# Appendix: The volume-deformation part of band-gap bowing

**Conventions.** Two binary semiconductors A and B with cubic zinc-blende structure form the alloy A$_{1-x}$B$_x$, with $0<x<1$. Their equilibrium lattice constants are $a_A$ and $a_B$. The gap of binary $i$ at lattice constant $a$ is $E_i(a)$, taken between the same two band edges throughout and assumed to be a smooth function of $a$. The bowing $b$, which may depend on $x$, is defined by

$$E_g(x)=(1-x)E_A(a_A)+xE_B(a_B)-b\,x(1-x),$$

so a positive $b$ places the alloy gap below the straight line between the binaries. The star in $a_i^*$ marks the volume deformation potential

$$a_i^*=\left.\frac{dE_i}{d\ln V}\right|_{a=a_i},$$

an energy, whereas $a_i$ is a length.

## Problem 1. Splitting the bowing

The alloy is reached in three stages. First, each binary is uniformly strained from its own lattice constant to that of the alloy, $a(x)$. Second, the binaries are mixed at fixed $a(x)$ with all atoms on ideal zinc-blende sites, which gives the gap $U(x)$. Third, the atoms relax at fixed $a(x)$ and fixed cation arrangement, which gives $E_g(x)$. Show that the bowing is a sum of three terms, one for each stage.

**Solution.** Assign to each stage the drop in gap that it causes, divided by $x(1-x)$. In the first stage the gap is the weighted mean of the two binary gaps. With $a=a(x)$,

$$b_{VD}=\frac{(1-x)[E_A(a_A)-E_A(a)]+x[E_B(a_B)-E_B(a)]}{x(1-x)},$$

$$b_{CE}=\frac{(1-x)E_A(a)+xE_B(a)-U(x)}{x(1-x)},\qquad b_{SR}=\frac{U(x)-E_g(x)}{x(1-x)}.$$

The subscripts stand for volume deformation, charge exchange and structural relaxation. In the sum, the strained binary gaps cancel between the first two terms and $U(x)$ cancels between the last two. What remains is

$$b_{VD}+b_{CE}+b_{SR}=\frac{(1-x)E_A(a_A)+xE_B(a_B)-E_g(x)}{x(1-x)}=b.$$

The split is an identity at each composition and requires no small mismatch. Once $a(x)$ is known, $b_{VD}$ follows from the two binaries alone.

## Problem 2. The gap of a strained binary

Express $E_i(a)$ through $a_i^*$ to first order in the strain, and give the next term.

**Solution.** Uniform scaling of a cubic crystal changes the volume as $V\propto a^3$. The logarithmic volume change from equilibrium is therefore

$$u_i=\ln\frac{V}{V_i}=3\ln\frac{a}{a_i}.$$

With the curvature $\kappa_i=d^2E_i/d(\ln V)^2$ taken at $a=a_i$, Taylor's theorem gives

$$E_i(a)=E_i(a_i)+a_i^*u_i+\tfrac12\kappa_iu_i^2+O(u_i^3).$$

To first order $u_i=3(a-a_i)/a_i$. The factor 3 converts a relative length change into a relative volume change. For negative $a_i^*$, a small expansion lowers the gap and a small compression raises it.

## Problem 3. First order in the mismatch

Let the alloy obey Vegard's rule, $a(x)=(1-x)a_A+xa_B$. Define the mean lattice constant $\bar a=(a_A+a_B)/2$ and the relative mismatch $\delta=(a_B-a_A)/\bar a$. Find $b_{VD}$ to first order in $\delta$ at fixed $x$, $a_A^*$ and $a_B^*$.

**Solution.** Vegard's rule gives the two length changes

$$a-a_A=x(a_B-a_A),\qquad a-a_B=-(1-x)(a_B-a_A).$$

Hence, to first order, $u_A=3x\delta$ and $u_B=-3(1-x)\delta$. The weighted mean gap changes in the first stage by

$$(1-x)a_A^*u_A+xa_B^*u_B=3x(1-x)(a_A^*-a_B^*)\,\delta.$$

The bowing counts a drop as positive, so the sign reverses on division by $x(1-x)$:

$$\boxed{\,b_{VD}=3\,(a_B^*-a_A^*)\,\frac{a_B-a_A}{\bar a}+O(\delta^2)\,}$$

The composition has dropped out. Replacing $\bar a$ in the denominator by $a_A$, $a_B$ or $a(x)$ changes the result in second order. Exchanging the labels A and B reverses both differences and leaves the product unchanged.

The first-order term is zero if the deformation potentials are equal or if the lattice constants are equal. These two zeros differ in strength. With $a_A=a_B$, Vegard's rule gives $a(x)=a_A=a_B$, so the first stage changes nothing and $b_{VD}=0$ to all orders. With $a_A^*=a_B^*$ the binaries are still strained, and the second order has to be examined.

## Problem 4. What remains for equal deformation potentials

Find the second-order term of $b_{VD}$ under Vegard's rule. Then determine the sign of $b_{VD}$ when both gaps are linear in $\ln V$ with the same nonzero slope $a^*$.

**Solution.** Write $a_A=\bar a(1-\delta/2)$, $a_B=\bar a(1+\delta/2)$ and $a=\bar a[1+(x-\tfrac12)\delta]$. Expanding the logarithms gives

$$\ln\frac{a}{a_A}=x\delta+\tfrac12x(1-x)\delta^2+O(\delta^3),$$

$$\ln\frac{a}{a_B}=-(1-x)\delta+\tfrac12x(1-x)\delta^2+O(\delta^3).$$

Insertion into the expansion of Problem 2 yields

$$b_{VD}=3(a_B^*-a_A^*)\delta-\tfrac32\delta^2\left[(1-x)a_A^*+xa_B^*\right]-\tfrac92\delta^2\left[x\kappa_A+(1-x)\kappa_B\right]+O(\delta^3).$$

The second-order term generally depends on composition.

For gaps linear in $\ln V$ with equal slopes, the definition of $b_{VD}$ becomes

$$b_{VD}=-\frac{3a^*}{x(1-x)}\left[\ln a(x)-(1-x)\ln a_A-x\ln a_B\right],$$

where all lengths are measured in the same unit. The logarithm is strictly concave, so the bracket is positive for $a_A\ne a_B$. Thus $b_{VD}$ has the sign opposite to $a^*$, and its leading term is $-\tfrac32a^*\delta^2$. Equal deformation potentials remove the first-order term but not this one.

## Problem 5. The dilute ends

Find the limits of $b_{VD}$ for $x\to0$ and $x\to1$ under Vegard's rule, without assuming a small mismatch.

**Solution.** Let $\Delta=a_B-a_A$. Near $x=0$ the host A is strained by the small length $x\Delta$, while B is brought to $a_A$. Thus $E_A(a_A)-E_A(a)=-x\Delta E_A'(a_A)+O(x^2)$, where the prime denotes $d/da$. Division by $x(1-x)$ gives

$$\lim_{x\to0}b_{VD}=E_B(a_B)-E_B(a_A)-\Delta E_A'(a_A).$$

The same argument with host B gives

$$\lim_{x\to1}b_{VD}=E_A(a_A)-E_A(a_B)+\Delta E_B'(a_B).$$

Both limits are finite. Near either end, the slight strain of the abundant host and the full strain of the dilute component contribute in the same order of the dilute fraction. To first order in $\delta$, both limits reduce to the boxed result.

## Problem 6. The role of Vegard's rule

Let the lattice constant itself bow, $a(x)=(1-x)a_A+xa_B-\theta x(1-x)$, with a constant length $\theta$. Find $b_{VD}$ to first order in $\delta$ and $\tau=\theta/\bar a$.

**Solution.** Both volume changes acquire the same extra term:

$$u_A=3x\delta-3x(1-x)\tau,\qquad u_B=-3(1-x)\delta-3x(1-x)\tau.$$

The weighted sum, divided by $-x(1-x)$, is

$$b_{VD}=3(a_B^*-a_A^*)\delta+3\tau\left[(1-x)a_A^*+xa_B^*\right].$$

The added term contains the mean deformation potential, not the difference. For $a_A=a_B$ it can survive, so the zero at equal lattice constants found in Problem 3 rests on Vegard's rule.

## Problem 7. Application to In$_x$Ga$_{1-x}$N

Take A = GaN and B = InN in a cubic zinc-blende model that obeys Vegard's rule. The assumed lattice constants are $a_A=$ 4.5 Å and $a_B=$ 5.0 Å. The assumed deformation potentials are $a_A^*=$ −8 eV and $a_B^*=$ −4 eV. Both gaps are assumed linear in $\ln V$, so $\kappa_A=\kappa_B=0$.

(a) Find the first-order $b_{VD}$.
(b) Compare it with the full $b_{VD}$ of the model at three compositions.
(c) At $x=$ 0.2, let the total bowing be an assumed 1.6 eV. Find $b_{CE}+b_{SR}$ and its response to a change of $a_B^*$ to an assumed −5 eV.
(d) Find $b_{VD}$ at $x=$ 0.5 if both deformation potentials are replaced by their mean.

**Solution.** (a) The mean lattice constant is 4.75 Å and the mismatch is $\delta=$ 0.105. The difference $a_B^*-a_A^*$ is 4.00 eV. The boxed result gives

$b_{VD}=$ 1.26 eV.

Both differences are positive, and so is the bowing.

(b) In this model the gap shifts are $3a_i^*\ln(a/a_i)$. Their weighted mean, divided by $-x(1-x)$, is the full $b_{VD}$. The last column holds the sum of the first- and second-order terms of Problem 4.

| $x$ | $a(x)$ (Å) | GaN shift (eV) | InN shift (eV) | Weighted mean (eV) | Full $b_{VD}$ (eV) | To second order (eV) |
|---|---|---|---|---|---|---|
| 0.2 | 4.60 | −0.527 | 1.00 | −0.222 | 1.39 | 1.38 |
| 0.5 | 4.75 | −1.30 | 0.616 | −0.341 | 1.36 | 1.36 |
| 0.8 | 4.90 | −2.04 | 0.242 | −0.215 | 1.34 | 1.34 |

GaN is stretched and its gap falls; InN is compressed and its gap rises. The weighted fall exceeds the weighted rise in each row, which makes $b_{VD}$ positive. The full values lie above the first-order result and decrease from the first row to the last. This agrees with the second-order term: it is positive for negative deformation potentials, and it shrinks as the weight moves to the smaller $|a_B^*|$.

(c) The identity of Problem 1 gives

$b_{CE}+b_{SR}=b-b_{VD}=$ 0.213 eV.

At fixed $b$ this remainder responds to $a_B^*$ through

$$\frac{\partial b_{VD}}{\partial a_B^*}=-\frac{3}{1-x}\ln\frac{a(x)}{a_B},$$

which equals 0.313 here. With the changed $a_B^*$, $b_{VD}$ becomes 1.07 eV and the remainder becomes 0.526 eV, more than twice its former value. In this model, a remainder obtained by subtraction thus depends strongly on the difference of the deformation potentials.

(d) The mean deformation potential is −6.00 eV. The first-order term is now zero, while the logarithmic formula of Problem 4 gives

$b_{VD}=$ 0.0999 eV.

The value is positive, as concavity requires for a negative $a^*$. In the model alloy, the difference of the deformation potentials therefore supplies the larger part of $b_{VD}$ at this composition, and the second-order strain of the binaries supplies the smaller part.

The two zeros of Problem 3, at equal lattice constants and at equal deformation potentials, are compared by plotting $b_{VD}$ against a varied $a_B$. The composition $x=$ 0.5 and $a_A=$ 4.5 Å are held fixed, with deformation potentials of either $a_A^*=$ −8 eV and $a_B^*=$ −4 eV or their mean, −6.00 eV, for both binaries. All curves vanish at $a_B=a_A$, but those for unequal potentials change sign there, while the one for equal potentials only touches zero and is positive on both sides.

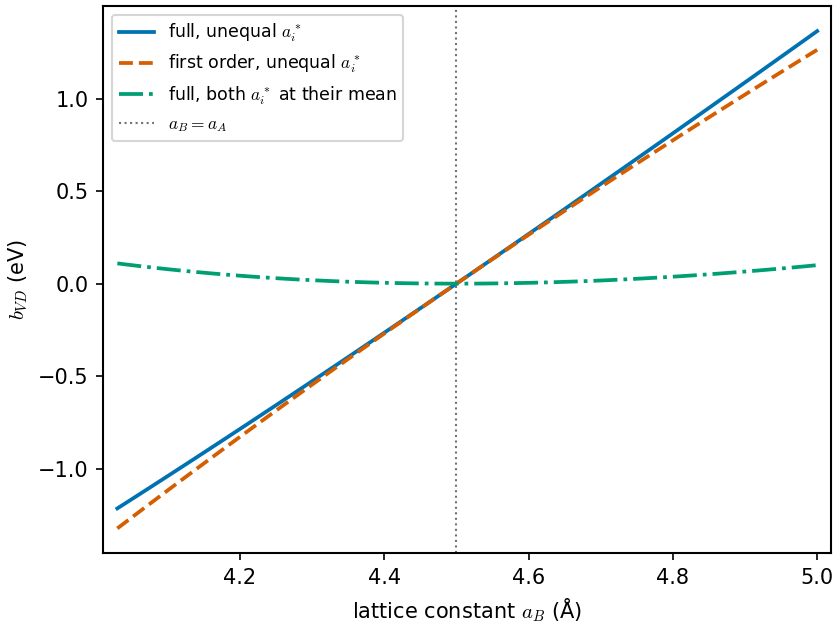

